## Temperature optimum of HF etching with competing desorption

### Model, conventions and statement

Hydrogen fluoride gas at fixed pressure $P$ is in contact with a model ZrO$_2$ surface at temperature $T$. The surface has identical sites. Each site holds at most one HF molecule, and adsorbed molecules do not interact. A fraction $\theta$ of the sites is occupied. An adsorbed molecule can desorb, or it can react with the oxide in an activated step that leads to etching.

All energies are molar. The activation energy of the reaction is $E>0$. The heat of adsorption $Q>0$ is counted as positive when adsorption releases heat. With the gas constant $R$, define

$$x=\frac{1}{RT},$$

so that $x$ falls when $T$ rises. A maximum of the rate over $x>0$ is therefore a maximum over $T>0$, and the reverse holds as well.

The rate constants of reaction and desorption are

$$k=\nu e^{-Ex},\qquad k_d=\nu_d e^{-Qx}.$$

Adsorption has no barrier, and its rate per empty site is $k_aP$. The quantities $\nu$, $\nu_d$ and $k_a$ are first taken as independent of temperature. If reaction removes adsorbed HF much more slowly than desorption does, the coverage follows from the balance of adsorption and desorption,

$$k_aP(1-\theta)=k_d\theta .$$

With $P_0=\nu_d/k_a$ and $b=P_0/P$, its solution is the Langmuir isotherm

$$\theta=\frac{1}{1+b\,e^{-Qx}} .$$

The rate $r$ is the number of reaction events per site and unit time:

$$r=k\theta=\frac{\nu e^{-Ex}}{1+b\,e^{-Qx}} .$$

**Result.** The rate has a maximum at a finite temperature $T^*>0$ if and only if

$$Q>E\qquad\text{and}\qquad P<P_0\,\frac{Q-E}{E}.$$

The maximum is then unique. The vacant fraction at the maximum and the temperature are

$$1-\theta^*=\frac{E}{Q},\qquad T^*=\frac{Q}{R\,\ln\!\left[\dfrac{P_0}{P}\,\dfrac{Q-E}{E}\right]} .$$

The inequality $Q>E$ is thus necessary. It becomes sufficient when the pressure also lies below the stated bound.

### First derivation: the apparent activation energy

The first route follows the slope of $\ln r$ in an Arrhenius plot. Define the apparent activation energy

$$E_{\rm app}=-\frac{d\ln r}{dx}.$$

Since $dx/dT=-1/(RT^2)$, the chain rule gives

$$\frac{d\ln r}{dT}=\frac{E_{\rm app}}{RT^2}.$$

The rate rises on heating where $E_{\rm app}>0$ and falls on heating where $E_{\rm app}<0$.

**Slope of the coverage.** Differentiation of the isotherm gives

$$\frac{d\theta}{dx}=\frac{Qb\,e^{-Qx}}{(1+b\,e^{-Qx})^2}.$$

The isotherm also gives $1-\theta=b\,e^{-Qx}/(1+b\,e^{-Qx})$. The slope is therefore

$$\frac{d\theta}{dx}=Q\,\theta(1-\theta),\qquad \frac{d\ln\theta}{dx}=Q(1-\theta).$$

**Slope of the rate.** From $\ln r=\ln\nu-Ex+\ln\theta$ it follows that

$$E_{\rm app}=E-Q(1-\theta).$$

The first term is the gain of the reaction step on heating. The second is the loss of reactant by desorption. On a nearly full surface, $1-\theta\to0$ and $E_{\rm app}\to E$. On a nearly empty surface, $\theta\to0$ and $E_{\rm app}\to E-Q$. The two effects cancel where

$$1-\theta=\frac{E}{Q}.$$

**Uniqueness and type of the stationary point.** The derivative of the apparent activation energy is

$$\frac{dE_{\rm app}}{dx}=Q\frac{d\theta}{dx}=Q^2\theta(1-\theta)>0 .$$

Hence $E_{\rm app}$ increases strictly with $x$ and has at most one zero. On heating, $x$ decreases, so $E_{\rm app}$ passes from positive to negative at that zero. The rate first rises and then falls, and the stationary point is a maximum. With $\theta^*=1-E/Q$, the curvature there is

$$\left.\frac{d^2\ln r}{dx^2}\right|_{x^*}=-Q^2\,\frac{E}{Q}\left(1-\frac{E}{Q}\right)=-E(Q-E).$$

**Existence.** In the cold limit $x\to\infty$, the coverage tends to 1 and $E_{\rm app}$ tends to $E>0$. In the hot limit $x\to0$, the vacant fraction tends to $b/(1+b)$, so

$$E_{\rm app}\to E-\frac{Qb}{1+b}.$$

Because $E_{\rm app}$ is continuous and strictly monotonic, a zero at some $x>0$ exists exactly when this hot limit is negative. That condition is $Qb>E(1+b)$, or

$$b\,(Q-E)>E .$$

Since $b$ and $E$ are positive, this requires $Q>E$. Division by $Q-E$ then gives $b>E/(Q-E)$, which is the pressure bound in the result.

**Temperature.** The isotherm gives $(1-\theta)/\theta=b\,e^{-Qx}$. At the optimum the left side is $E/(Q-E)$, so

$$e^{Qx^*}=b\,\frac{Q-E}{E},\qquad x^*=\frac1Q\ln\!\left[b\,\frac{Q-E}{E}\right].$$

Inserting $x^*=1/(RT^*)$ and $b=P_0/P$ gives the stated $T^*$. This completes the first derivation.

### Second derivation: an inequality for the reciprocal rate

The second route takes no derivative. It bounds the reciprocal rate from below and finds where the bound is reached. Inverting the rate law gives a sum of two exponentials:

$$\frac{\nu}{r}=e^{Ex}+b\,e^{-(Q-E)x}.$$

The first term is the reciprocal rate of a full surface. The second is the additional reciprocal rate caused by vacant sites.

**Case $Q\le E$.** On cooling, $x$ grows. The first term then grows strictly, and the second grows or stays constant. The reciprocal rate therefore increases strictly on cooling, which means that the rate increases strictly on heating. There is no maximum at finite temperature.

**Case $Q>E$.** Let $\varepsilon=E/Q$, so that $0<\varepsilon<1$. The weighted inequality of arithmetic and geometric means states that, for positive $u$ and $v$,

$$(1-\varepsilon)u+\varepsilon v\ \ge\ u^{1-\varepsilon}v^{\varepsilon},$$

with equality if and only if $u=v$. Choose

$$u=\frac{e^{Ex}}{1-\varepsilon},\qquad v=\frac{b\,e^{-(Q-E)x}}{\varepsilon}.$$

The left side is then $\nu/r$. On the right side, the exponent that contains $x$ is

$$(1-\varepsilon)E-\varepsilon(Q-E)=E-\varepsilon Q=0 .$$

The weights have removed the temperature from the bound, and what remains is a constant:

$$\frac{\nu}{r}\ \ge\ \frac{b^{\varepsilon}}{\varepsilon^{\varepsilon}(1-\varepsilon)^{1-\varepsilon}} .$$

Equivalently,

$$r\le r^*=\nu\,\varepsilon^{\varepsilon}(1-\varepsilon)^{1-\varepsilon}\left(\frac{P}{P_0}\right)^{\varepsilon}.$$

**Where the bound is reached.** Equality requires $u=v$, which after division by $e^{Ex}$ reads

$$b\,e^{-Qx}=\frac{\varepsilon}{1-\varepsilon}.$$

The left side equals $(1-\theta)/\theta$. The condition is therefore $1-\theta=\varepsilon=E/Q$. Solving the same condition for $x$ gives

$$x^*=\frac1Q\ln\!\left[b\,\frac{1-\varepsilon}{\varepsilon}\right].$$

This is a positive number, and so belongs to a finite positive temperature, exactly when $b(1-\varepsilon)/\varepsilon>1$. That is the pressure bound $P<P_0(Q-E)/E$.

**Behaviour on both sides.** Equality at $x^*$ gives $r^*=\nu(1-\varepsilon)e^{-Ex^*}$. Writing $x=x^*+s$ in the reciprocal rate and multiplying by $r^*/\nu$ yields

$$\frac{r^*}{r}=(1-\varepsilon)e^{Es}+\varepsilon\,e^{-(Q-E)s}.$$

This identity holds for every real $s$ and contains neither the pressure nor the prefactors. Its right side is a sum of strictly convex functions and takes its least value, 1, at $s=0$. A strictly convex function decreases to the left of its minimum and increases to the right. The rate consequently falls on both sides of $x^*$.

If $P\ge P_0(Q-E)/E$, then $x^*\le0$, and every positive temperature belongs to $s>0$. The reciprocal rate then increases with $x$ throughout the physical range, so the rate rises on heating at all temperatures and has no interior maximum. This completes the second derivation.

### What each route assumes

**Premises common to both.** The reaction rate is proportional to the first power of the coverage. The coverage obeys the Langmuir isotherm, which contains identical sites, single occupation and no interaction. The pressure at the surface stays fixed while the temperature is varied. The energies $E$ and $Q$ do not depend on coverage.

**The first route.** The cancellation condition needs differentiable rate and equilibrium constants, but it does not need pure exponentials. Let $K$ be the adsorption constant in $\theta=KP/(1+KP)$, and define the local energies

$$E_k=-\frac{d\ln k}{dx},\qquad Q_K=\frac{d\ln K}{dx}.$$

The same differentiation then gives

$$E_{\rm app}=E_k-Q_K(1-\theta),$$

and a stationary point with $Q_K\neq0$ satisfies $1-\theta=E_k/Q_K$, with both energies taken at that temperature. The proofs of existence and uniqueness given above use more, namely constant $E$, $Q$, $\nu$ and $P_0$.

An example is a power law in the prefactors, $k\propto T^{m}e^{-Ex}$ and $K\propto T^{n}e^{Qx}$. Because $d\ln T/dx=-RT$, the local energies are $E_k=E+mRT$ and $Q_K=Q-nRT$. The stationary condition becomes

$$1-\theta^*=\frac{E+mRT^*}{Q-nRT^*}.$$

For an ideal gas at fixed pressure and gas temperature $T$, the impingement rate varies as $T^{-1/2}$. With a constant sticking probability and constant $\nu_d$, this gives $n=-1/2$. With $m=0$, the vacant fraction at the optimum is $E/(Q+RT^*/2)$, which is smaller than $E/Q$.

**The second route.** The inequality needs no differentiability. The derivation above uses constant $E$, $Q$, $\nu$ and $P_0$, for which $x$ cancels from the bound. It gives the greatest rate $r^*$ directly and proves that the maximum is global.

**Removing the equilibrium premise.** Both derivations so far neglect the loss of adsorbed HF by reaction. Suppose that each event consumes one adsorbed molecule and frees its site. The steady coverage $\theta_s$ then obeys

$$k_aP(1-\theta_s)=(k_d+k)\theta_s .$$

Solving for $\theta_s$ and forming $r_s=k\theta_s$ gives

$$\frac1{r_s}=\frac1k+\frac{k_d}{k\,k_aP}+\frac1{k_aP}=\frac1r+\frac1{k_aP}.$$

For constant $k_a$ the added term does not depend on temperature. The maximum of $r_s$ therefore lies at the same $T^*$ as that of $r$, and the existence conditions are unchanged. The height is reduced:

$$\frac{r_s}{r}=\frac{1}{1+r/(k_aP)} .$$

The rule $1-\theta^*=E/Q$ then refers to the equilibrium coverage $\theta$ at $T^*$. The steady coverage is $\theta_s=\theta\,r_s/r<\theta$, so the true vacant fraction at the optimum exceeds $E/Q$.

The adsorption balance also gives

$$\frac{r}{k_aP}=\frac{k}{k_d}(1-\theta),\qquad \frac{k}{k_d}=\frac{\nu}{\nu_d}e^{(Q-E)x}.$$

For $Q>E$ and $\nu\ge\nu_d$, reaction is faster than desorption at every temperature. The equilibrium premise near an interior maximum therefore requires $\nu<\nu_d$.

### Numerical model and consequences

Take $P$ = 0.1 torr and the following assumed parameters: $E$ = 30 kJ/mol, $Q$ = 75 kJ/mol, $\nu$ = 10³ s$^{-1}$, $\nu_d$ = 10¹³ s$^{-1}$ and $k_a$ = 5 × 10⁵ s$^{-1}$ torr$^{-1}$. The results below belong to this model.

The parameters give $P_0$ = 2.00 × 10⁷ torr, and the pressure bound is 3.00 × 10⁷ torr. Both existence conditions are met. The vacant fraction at the optimum is 0.400, the optimum temperature is 462.1 K, and the greatest rate is 0.244 events per site and second.

At this optimum $r/(k_aP)$ = 4.88 × 10⁻⁶, which supports the equilibrium premise for the chosen parameters. If $\nu$ is instead assumed to be 10⁸ s$^{-1}$, consumption by reaction lowers the maximum to a fraction 0.672 of the equilibrium prediction. The steady coverage at the optimum falls from 0.600 to 0.403, while $T^*$ keeps its value.

The $T^{-1/2}$ dependence of impingement can be tested in the same model. Let $K$ keep its value at 462.1 K and acquire the factor $T^{-1/2}$. The optimum then moves to 461.2 K. The direction follows from the local energies: at the former optimum $E_{\rm app}=-ERT/(2Q)<0$, so the rate is already falling on heating.

**Relation to an etch cycle.** Let each cycle contain an HF exposure of duration $t$, followed by a ligand-exchange step. Assume that the exchange step removes a thickness $h$ for each reaction event per site, with $h$ independent of temperature, and that the HF reaction rate stays constant during the exposure. The thickness removed per cycle is

$$G=h\,r\,t .$$

Since $h$ and $t$ do not depend on temperature, $G$ has its maximum at the same $T^*$. The table uses $t$ = 1 s and an assumed $h$ = 0.1 nm.

| $P$ (torr) | $T^*$ (K) | $\theta^*$ | $r^*$ (s$^{-1}$) | $G$ at $T^*$ (nm) |
|---|---|---|---|---|
| 0.01 | 413 | 0.600 | 0.0971 | 0.00971 |
| 0.1 | 462 | 0.600 | 0.244 | 0.0244 |
| 1 | 524 | 0.600 | 0.613 | 0.0613 |

The coverage at the optimum is the same in every row because $\theta^*=1-E/Q$ contains no pressure. A higher pressure moves the optimum to a higher temperature, where stronger desorption restores the same vacant fraction. For two pressures $P_1$ and $P_2$ below the bound,

$$\frac{1}{T_1^*}-\frac{1}{T_2^*}=\frac{R}{Q}\ln\frac{P_2}{P_1},\qquad \frac{r_2^*}{r_1^*}=\left(\frac{P_2}{P_1}\right)^{E/Q}.$$

The first relation determines $Q$ from the shift of the optimum. The second then determines $E$ from the growth of the greatest rate. Neither requires a value of $P_0$ or $\nu$.

How does the pressure change the rate on either side of the optimum? The plot shows the equilibrium rate $r$ against temperature for the three pressures of the table, with $E$ = 30 kJ/mol, $Q$ = 75 kJ/mol, $\nu$ = 10³ s$^{-1}$ and $P_0$ = 2.00 × 10⁷ torr held fixed. The curves nearly coincide at the cold end and separate on heating, and the maximum moves to a higher temperature and a greater rate as the pressure rises.

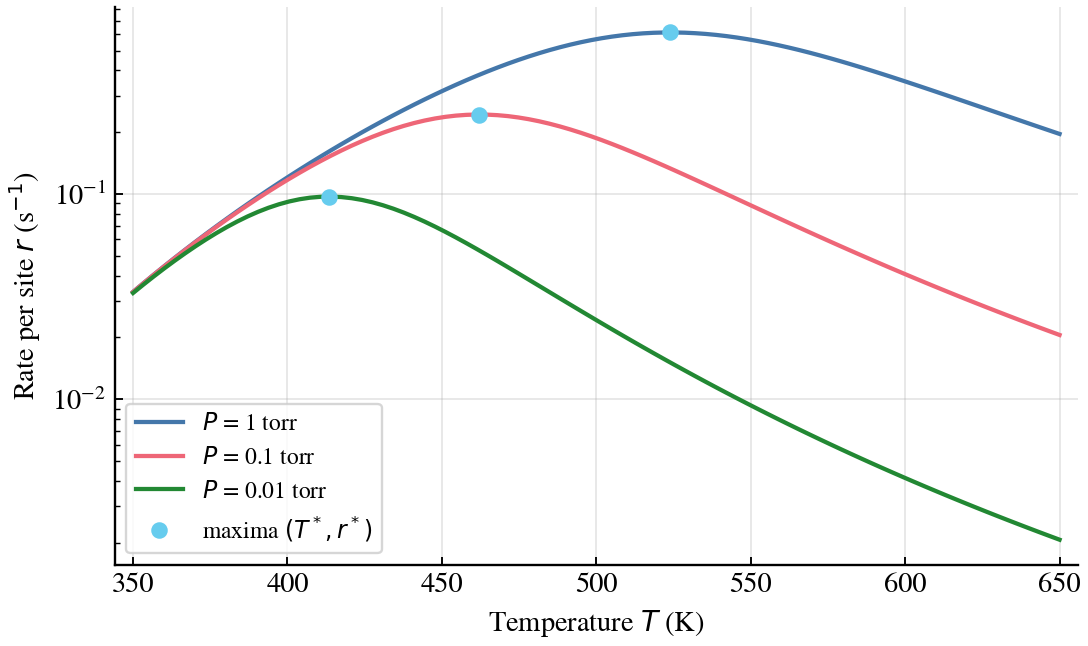

**Loss away from the optimum.** The identity for $r^*/r$ gives the penalty for a temperature error. At $P$ = 0.1 torr, a surface 50 K colder than the optimum etches at a fraction 0.608 of the greatest rate, and a surface 50 K hotter etches at a fraction 0.651. On the cold side the limiting factor is activation, and the apparent activation energy tends to $E$. On the hot side it is the supply of adsorbed HF, and for $b\gg1$ the apparent activation energy approaches $E-Q$ where the surface is nearly empty.